Grow 3 nm of undoped GaN on an AlGaN/GaN transistor structure, and the electron channel 20 nm below the barrier's top loses charge. One way to see why is to add the cap but forbid the channel to change, then look at what goes wrong. Panel (b) draws that trial state, which is not an equilibrium; (a) and (c) are equilibria. All come from an electrostatic model with the electrons treated as a zero-temperature Fermi gas.

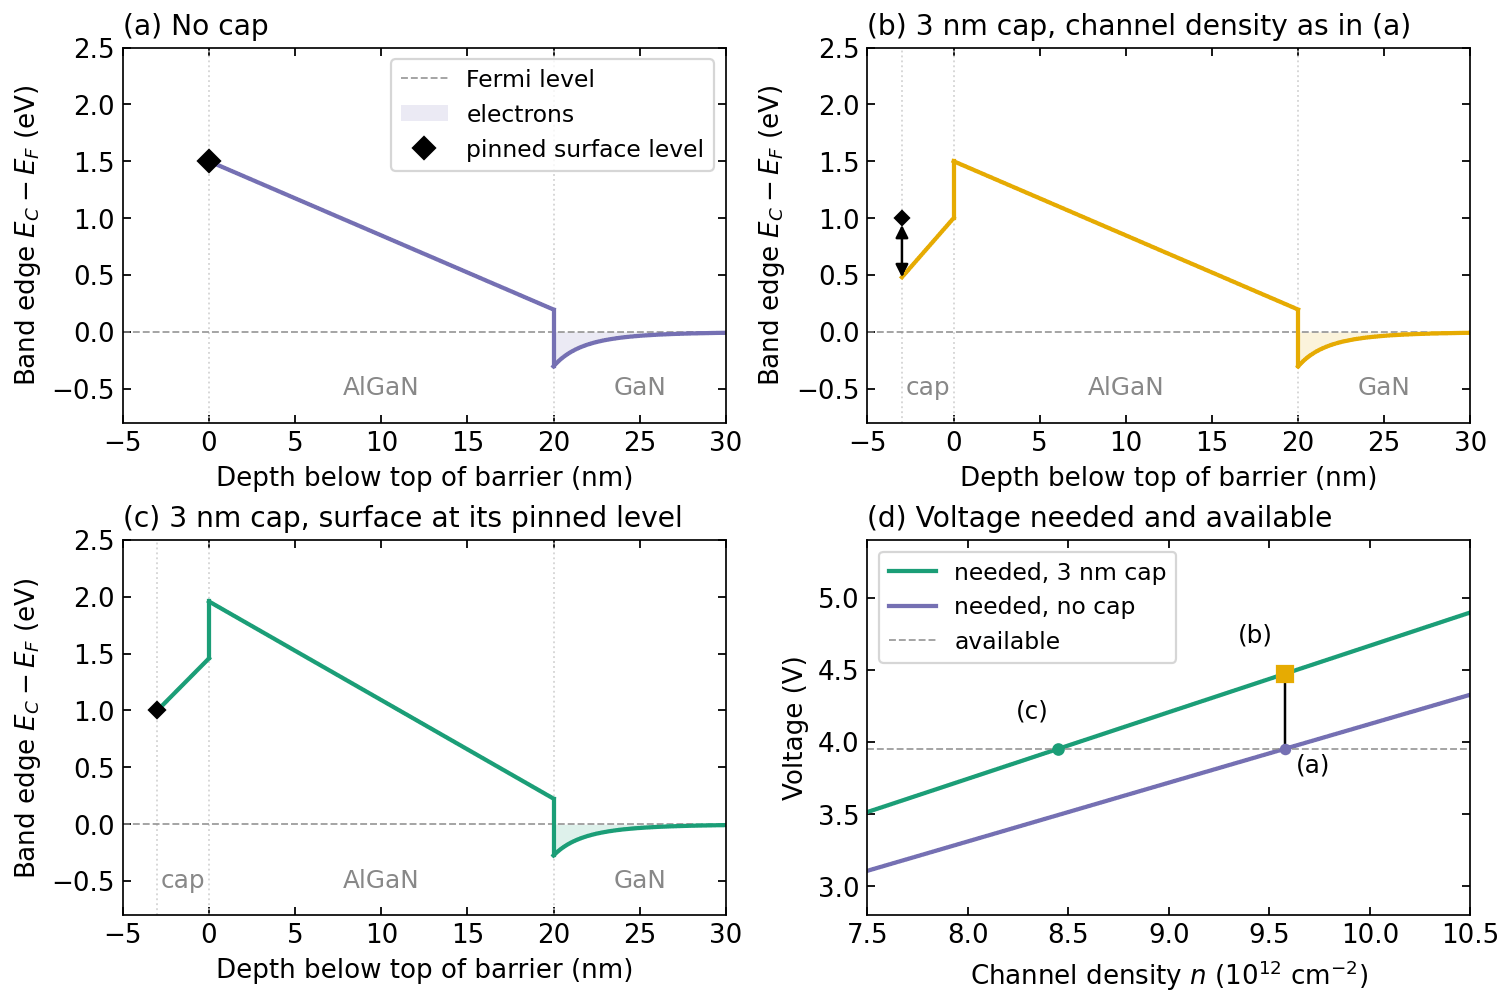

**Slopes count charge.** Deep in the GaN the field vanishes, so the slope of the band edge at any depth is set by the net charge below it. Net positive charge below makes an electron's energy fall with depth; net negative charge makes it rise.

Polarization leaves a fixed positive sheet at the lower AlGaN interface, larger than the channel's negative charge. The band therefore falls through the barrier. Burying the barrier's top under GaN puts an equal negative sheet at depth 0. Seen from inside the cap, the two sheets cancel and only the channel electrons remain, so the band rises with depth. Just to the right of 20 nm, the same electrons lie below and the material is again GaN: the well starts with the same slope as the cap.

**The trial state misses its surface.** To the right of depth 0, (b) repeats (a). Follow the yellow line leftwards from there: it steps down into GaN, then keeps falling, and ends below the diamond. Surface states pin the band edge at the diamond, so this density cannot stand.

**Removing electrons closes the gap.** With fewer electrons, the positive interface sheet is less compensated and the barrier slope steepens. Compare the barrier's peak in (b) and (c): its rise supplies most of the correction. A slightly flatter cap supplies the rest.

**The same repair in panel (d).** The "available" voltage is what polarization supplies across the barrier, less what the pinned surface takes. That is 1.0 V with the cap, whose two band steps cancel, and also 1.0 V without it: 1.5 V at the surface minus the single 0.5 V step down into the channel. One dashed line therefore serves both. The "needed" voltage is what $n$ channel electrons per unit area cost across the layers and in filling the well. The black vertical line is the mismatch of (b), a little over 0.5 V. The green line climbs from about 3.5 to 4.9 V across the panel, a slope of

$$\frac{1.4\ \mathrm{V}}{3.0\times10^{12}\ \mathrm{cm^{-2}}}\approx0.47\ \mathrm{V}\ \text{per}\ 10^{12}\ \mathrm{cm^{-2}}.$$

Removing the mismatch thus costs about $1.1\times10^{12}\ \mathrm{cm^{-2}}$, the horizontal distance from the yellow square to the green dot.

**What the surface decides.** Here the pinned levels on AlGaN and GaN differ by exactly the band step between them. Slide the diamond in (b) down to the end of the yellow line, and the cap costs no electrons; pin the surface lower still, and the channel gains.